Width and binding of a carrier in a graded semiconductor quantum well

QUESTION

A carrier of constant effective mass m moves along the growth direction x of a compositionally graded semiconductor layer. Its envelope function obeys Hψ = Eψ on the whole x axis, with

H = −(ħ²/2m) d²/dx² − V₀ sech²(x/w), V₀ > 0, w > 0.

The model has one parabolic band, one carrier with zero momentum in the plane of the layer, and no space charge or applied field. Energies are measured from the band edge far from the well, so the binding energy Bₙ = −Eₙ of level n is positive.

The reference well has the assumed parameters m = 0.1 mₑ, V₀ = 100 meV and w = 5 nm, where mₑ is the free-electron mass. A thin well has the same m and V₀ and an assumed w = 1 nm. All numerical results belong to this model.

Five changes are made, one at a time, each with the factor r = 1.25.

Change 1. The depth V₀ of the reference well is multiplied by r.
Change 2. The mass m in the reference well is multiplied by r.
Change 3. The width w of the reference well is multiplied by r at fixed depth.
Change 4. The reference well is annealed. The anneal is taken to preserve the sech² shape and the area 2V₀w of the well, so w is multiplied by r and V₀ is divided by r.
Change 5. The width w of the thin well is multiplied by r at fixed depth.

(a) Find the normalised bound states, the expectation value pₙ = ⟨sech²(x/w)⟩ₙ in each, and the root-mean-square width σ = √⟨x²⟩₀ of the ground state.

(b) For each change, predict the sign of the effect on σ, on B₀ and, where two levels exist, on the spacing Δ = E₁ − E₀. Bound the size of each effect without evaluating a special function.

(c) Calculate the effects, first from the slopes at the starting point and then from the closed forms.

(d) Decide whether the anneal moves all levels in the same direction.

(e) Find the width w that makes σ smallest at fixed m and V₀.

SOLUTION

(a) States and expectation values

Reduction. Put u = x/w and define an energy scale ε, a strength g and an index λ > 0 by

ε = ħ²/(2mw²), g = V₀/ε = λ(λ + 1), λ = [√(1 + 4g) − 1]/2. (1)

Write a bound-state energy as E = −εμ² with μ > 0. With a prime for d/du, the wave equation becomes

f″ = [μ² − λ(λ + 1) sech²u] f. (2)

In the variable tanh u this is the associated Legendre equation of degree λ and order ±μ. The solution that decays as u → +∞ is the Ferrers function of order −μ, defined here by

f(u) = P_λ^(−μ)(tanh u) = e^(−μu) F(−λ, λ + 1; 1 + μ; z)/Γ(1 + μ), (3)

where z = (1 − tanh u)/2 and F is the Gauss hypergeometric function. As u → +∞, z → 0 and f behaves as e^(−μu)/Γ(1 + μ).

Levels. As u → −∞, z → 1. Gauss's summation theorem applies because (1 + μ) − (−λ) − (λ + 1) = μ is positive, and it gives the growing part of f as C(μ)e^(−μu), with

C(μ) = Γ(μ)/[Γ(1 + μ + λ) Γ(μ − λ)].

A bound state needs C = 0, which puts μ − λ at a pole of the gamma function. Hence

μ = λ − n, Bₙ = ε(λ − n)², for the integers n with 0 ≤ n < λ. (4)

By the oscillation theorem state n has n nodes, and since the well is even its parity is (−1)ⁿ. Its behaviour as u → −∞ is therefore (−1)ⁿ e^(μu)/Γ(1 + μ).

Normalisation. Let χ = ∂f/∂μ at fixed λ. Differentiating (2) with respect to μ and combining the result with (2) gives

(fχ′ − f′χ)′ = 2μf².

At an eigenvalue the bracket vanishes as u → +∞. As u → −∞, χ behaves as (dC/dμ)e^(−μu), and the bracket tends to −2μ(−1)ⁿ(dC/dμ)/Γ(1 + μ). The derivative of 1/Γ at the argument −n is (−1)ⁿn!, so dC/dμ = (−1)ⁿ n! Γ(μ)/Γ(2λ − n + 1). Integration over all u then gives

∫f² du = n!/[(λ − n) Γ(2λ − n + 1)].

With dx = w du, the states normalised to ∫ψₙ² dx = 1 are

ψₙ(x) = √[(λ − n) Γ(2λ − n + 1)/(w n!)] P_λ^(n−λ)(tanh(x/w)). (5)

Expectation value of sech². For a normalised nondegenerate bound state the Hellmann–Feynman theorem gives ∂Eₙ/∂V₀ = −pₙ at fixed m and w. At fixed ε, dEₙ/dλ = −2ε(λ − n) and dV₀/dλ = ε(2λ + 1). Their quotient yields

pₙ = 2(λ − n)/(2λ + 1). (6)

The mean potential energy is −V₀pₙ, so the mean kinetic energy is Kₙ = V₀pₙ − Bₙ. For the ground state, (1), (4) and (6) give

V₀p₀ = (2 − p₀)B₀, K₀ = (1 − p₀)B₀. (7)

Width of the ground state. For n = 0 the hypergeometric function in (3) equals (1 − z)^λ, and (5) reduces to

ψ₀² = Γ(2λ) sech^(2λ)(u)/[2^(2λ−1) Γ(λ)² w].

Use z as the integration variable, with sech²u = 4z(1 − z), e^(2u) = (1 − z)/z and du = −dz/[2z(1 − z)]. The mean of e^(ku) becomes Euler's beta integral, which converges for real k with |k| < 2λ:

⟨e^(ku)⟩₀ = Γ(λ + k/2) Γ(λ − k/2)/Γ(λ)².

At k = 0 this equals 1, which confirms (5) for n = 0. The second derivative of its logarithm at k = 0 is the variance of u, and ⟨u⟩₀ = 0 by parity. Each gamma function in the numerator contributes one quarter of the trigamma function T(λ) = d² ln Γ(λ)/dλ², so

σ² = ⟨x²⟩₀ = w² T(λ)/2, T(λ) = Σ 1/(λ + j)². (8)

Here and below Σ runs over j = 0, 1, 2, …

(b) Predictions by reasoning

Response exponents. Let the factor of a change be ρ, growing continuously from 1 to r. The response exponent of a quantity X is d ln X/d ln ρ. If it stays between two bounds along the way, integration puts the ratio of the final X to the initial X between r raised to those two bounds.

From (1),

d ln g = d ln V₀ + d ln m + 2 d ln w, dλ/d ln g = λ(λ + 1)/(2λ + 1).

Define S(λ) = Σ 1/(λ + j)³, so that dT/dλ = −2S. The logarithmic derivative of (8) is then

d ln σ = d ln w − κ d ln g, κ = λ(λ + 1)S/[(2λ + 1)T]. (9)

The first term stretches the state together with the well. The second contracts it relative to the well as the strength rises.

In the variable u the Hamiltonian is −ε d²/du² − V₀ sech²u. Applying the Hellmann–Feynman theorem to both ε and V₀ gives

dBₙ = V₀pₙ d ln V₀ + Kₙ(d ln m + 2 d ln w). (10)

For n = 0, division by B₀ and use of (7) give

d ln B₀ = (2 − p₀) d ln V₀ + (1 − p₀)(d ln m + 2 d ln w). (11)

For λ > 1 the spacing is Δ = ε(2λ − 1) by (4), and so

d ln Δ = −d ln m − 2 d ln w + η d ln g, η = 2λ(λ + 1)/(4λ² − 1). (12)

Bounds on the coefficients. The terms of T and S are positive, decreasing and convex functions of j. Each sum therefore exceeds the integral over j from 0 to ∞ plus half the first term, and is less than that integral plus the whole first term:

1/λ + 1/(2λ²) < T < 1/λ + 1/λ²,
1/(2λ²) + 1/(2λ³) < S < 1/(2λ²) + 1/λ³.

Inserting these in (9) gives

(λ + 1)/[2(2λ + 1)] < κ < (λ + 1)(λ + 2)/(2λ + 1)².

The lower bound exceeds 1/4. The upper bound falls as λ rises and equals 12/25 at λ = 2. For η we have η − 1/2 = (4λ + 1)/[2(4λ² − 1)] and 4/5 − η = 2(3λ + 1)(λ − 2)/[5(4λ² − 1)]. Together with (6) these give

for λ > 2: 1/4 < κ < 12/25, 4/5 < p₀ < 1, 1/2 < η < 4/5. (13)

For a weak well use S > 1/λ³ and T < 1/λ² + π²/6 < 1/λ² + 2, and also S < T/λ, which follows by comparing terms. Then

(λ + 1)/[(2λ + 1)(1 + 2λ²)] < κ < (λ + 1)/(2λ + 1).

This lower bound falls as λ rises and equals 1/2 at λ = 1/2. Hence

for λ < 1/2: 1/2 < κ < 1, 0 < p₀ < 1/2. (14)

Which bounds apply. The reference well has g = 6.56, which exceeds 6, so λ > 2. Changes 1 to 4 multiply g by ρ, ρ, ρ² and ρ respectively, so (13) holds throughout each of them. In change 5, g rises from 0.262 to 0.410 and stays below 3/4. There λ < 1/2 throughout, (14) holds, and the well has a single level.

Change 1, deeper well. The potential falls at every point while the length w is unchanged, so the state is bound more strongly and contracts. The exponent of σ is −κ, between −12/25 and −1/4. That of B₀ is 2 − p₀, between 1 and 6/5, so the binding energy grows faster than the depth. The spacing grows with exponent η, between 1/2 and 4/5.

Change 2, heavier carrier. At fixed w, the mass and the depth enter (5) and (8) through their product, so σ contracts by the same factor as in change 1. The scale ε, however, falls as 1/ρ, which lowers each energy exponent by 1. The binding energy rises with exponent 1 − p₀, between 0 and 1/5. The spacing falls with exponent η − 1, between −1/2 and −1/5. Depth and mass thus act alike on σ and oppositely on Δ.

Change 3, wider well. The potential falls at every x ≠ 0, so B₀ rises; its exponent 2(1 − p₀) lies between 0 and 2/5. Two effects compete in σ: the well stretches, and its strength grows as ρ². The net exponent 1 − 2κ lies between 1/25 and 1/2, so the stretching wins and the state widens, though more slowly than the well. The spacing falls with exponent 2(η − 1), between −1 and −2/5.

Change 4, anneal. The well stretches as in change 3, but its strength grows as ρ instead of ρ², so there is less contraction to offset the stretching. The state widens with exponent 1 − κ, between 13/25 and 3/4. In (11) the loss of depth outweighs the gain of width, and the exponent of B₀ is −(2 − p₀) + 2(1 − p₀) = −p₀, between −1 and −4/5. The spacing falls with exponent η − 2, between −3/2 and −6/5.

Change 5, wider thin well. The formulas are those of change 3, but (14) now puts 1 − 2κ between −1 and 0: widening the well narrows the state. The binding energy rises with exponent 2(1 − p₀), between 1 and 2. The reversal can be read from the tails, where ψ₀ is proportional to exp(−λ|x|/w) and the decay length is w/λ = ħ/√(2mB₀). As λ → 0, λ²T → 1, so (8) makes σ tend to this length divided by √2. In that limit stronger binding means a narrower state.

(c) Calculation

Starting values. For the reference well, (1) gives ε = 15.2 meV and λ = 2.110. By (4) and (6) it has three levels:

n = 0: B₀ = 67.8 meV, p₀ = 0.808
n = 1: B₁ = 18.8 meV, p₁ = 0.425
n = 2: B₂ = 0.184 meV, p₂ = 0.0421

The spacing is Δ = 49.1 meV. The sums are T = 0.603 and S = 0.177, so σ = 2.75 nm and κ = 0.370, while (12) gives η = 0.781.

For the thin well, λ = 0.216, B₀ = 17.8 meV, p₀ = 0.302, σ = 3.37 nm and κ = 0.808.

In each line below, the exponent is taken at the starting point and the estimate is r raised to that exponent. The ratio is the new value over the old, with the new value found by putting the changed parameters into (1), (4) and (8).

Change 1, new λ = 2.407
σ: exponent -0.370, estimate 0.921, ratio 0.922, new value 2.53 nm
B₀: exponent 1.192, estimate 1.305, ratio 1.302, new value 88.3 meV
Δ: exponent 0.781, estimate 1.190, ratio 1.185, new value 58.1 meV

Change 2, new λ = 2.407
σ: exponent -0.370, estimate 0.921, ratio 0.922, new value 2.53 nm
B₀: exponent 0.192, estimate 1.044, ratio 1.041, new value 70.7 meV
Δ: exponent -0.219, estimate 0.952, ratio 0.948, new value 46.5 meV

Change 3, new λ = 2.741
σ: exponent 0.261, estimate 1.060, ratio 1.067, new value 2.93 nm
B₀: exponent 0.383, estimate 1.089, ratio 1.080, new value 73.3 meV
Δ: exponent -0.438, estimate 0.907, ratio 0.891, new value 43.7 meV

Change 4, new λ = 2.407
σ: exponent 0.630, estimate 1.151, ratio 1.153, new value 3.17 nm
B₀: exponent -0.808, estimate 0.835, ratio 0.833, new value 56.5 meV
Δ: exponent -1.219, estimate 0.762, ratio 0.758, new value 37.2 meV

Change 5, new λ = 0.312
σ: exponent -0.617, estimate 0.871, ratio 0.884, new value 2.98 nm
B₀: exponent 1.397, estimate 1.366, ratio 1.341, new value 23.8 meV

Every ratio lies within the bounds predicted in (b). Changes 1, 2 and 4 end at the same λ, so their results differ by the scales w and ε alone. The energies after change 2 are those after change 1 divided by r. The energies after change 4 are those after change 1 divided by r², and σ is r times as large.

(d) The excited levels under the anneal

Prediction. At fixed x and fixed V₀w, the derivative of the potential −V₀ sech²(x/w) with respect to ln w is

V₀ sech²u (1 − 2u tanh u).

It is positive at the centre and negative where u tanh u > 1/2, that is for |x| > 0.772 w. The anneal raises the bottom of the well and lowers its flanks, so the direction in which a level moves depends on how its probability is shared between the two regions.

Putting d ln V₀ = −d ln w in (10) gives dBₙ/d ln w = 2Kₙ − V₀pₙ = V₀pₙ − 2Bₙ. With (4) and (6) this becomes

dBₙ/d ln w = 2ε(λ − n)[n − λ²/(2λ + 1)]. (15)

Level n therefore gains binding energy when n > λ²/(2λ + 1) and loses it when n is smaller. This threshold increases with λ, and during change 4 it runs from 0.853 to 0.997. It stays between 0 and 1, so B₀ must fall while B₁ and B₂ must rise.

Calculation. Equation (4) gives, before and after the anneal:

B₀: from 67.8 meV to 56.5 meV
B₁: from 18.8 meV to 19.3 meV
B₂: from 0.184 meV to 1.62 meV

The levels do not all move the same way: the ground level rises towards the band edge of the barrier, and both excited levels sink away from it.

(e) The narrowest ground state

At fixed m and V₀ introduce the length ℓ = ħ/√(2mV₀). Then (1) gives w = ℓ√[λ(λ + 1)], which increases with λ, and (8) becomes

σ² = ℓ² λ(λ + 1)T(λ)/2. (16)

The exponent of σ with respect to w is 1 − 2κ. It is negative for λ < 1/2 by (14) and positive for λ > 2 by (13), so the least value of σ lies between these two indices, at a point where κ = 1/2. Numerical minimisation of (16) over this interval gives

λ = 0.938, w = 1.35 ℓ, σ = 1.28 ℓ.

Since (16) contains m and V₀ through ℓ alone, the least width scales as 1/√(mV₀). For the assumed mass and depth ℓ = 1.95 nm, and the narrowest ground state has σ = 2.50 nm, reached at w = 2.63 nm.

The thin well lies below this value of w both before and after change 5, and the reference well lies above it. Widening therefore brings the thin well towards the minimum and takes the reference well away from it, in agreement with the opposite signs of the effects on σ in changes 5 and 3.

The well width w runs along the logarithmic axis of the figure, which shows σ from (8) at fixed m = 0.1 mₑ and V₀ = 100 meV, together with its weak-well form w/(√2 λ), the decay length of the tails divided by √2. In the thinnest wells the two curves fall together as the binding grows. The decay length goes on falling at larger w, but σ passes through its minimum of 2.50 nm at w = 2.63 nm and then rises as the state stretches with the well.

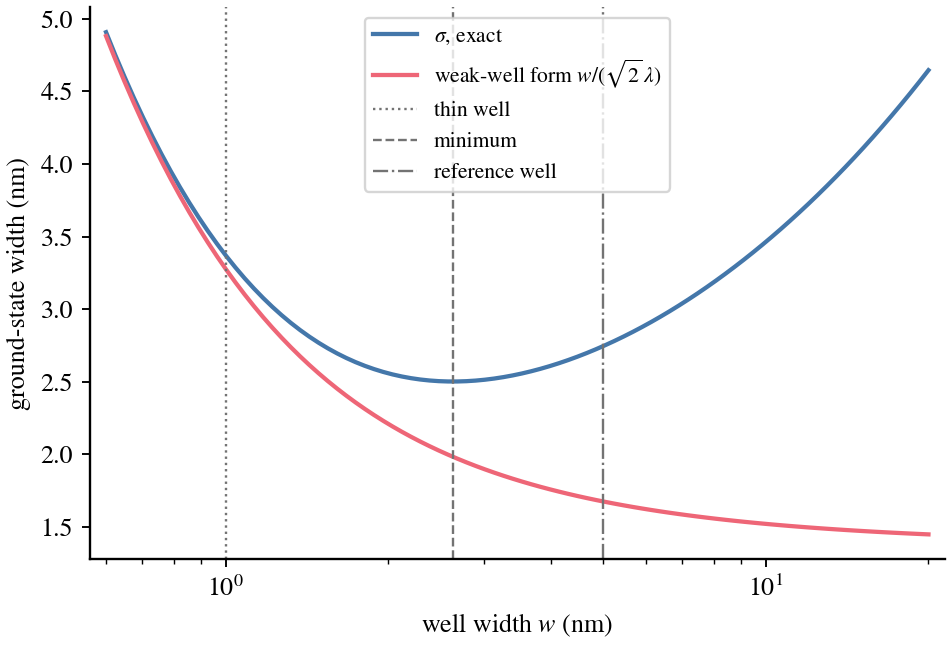

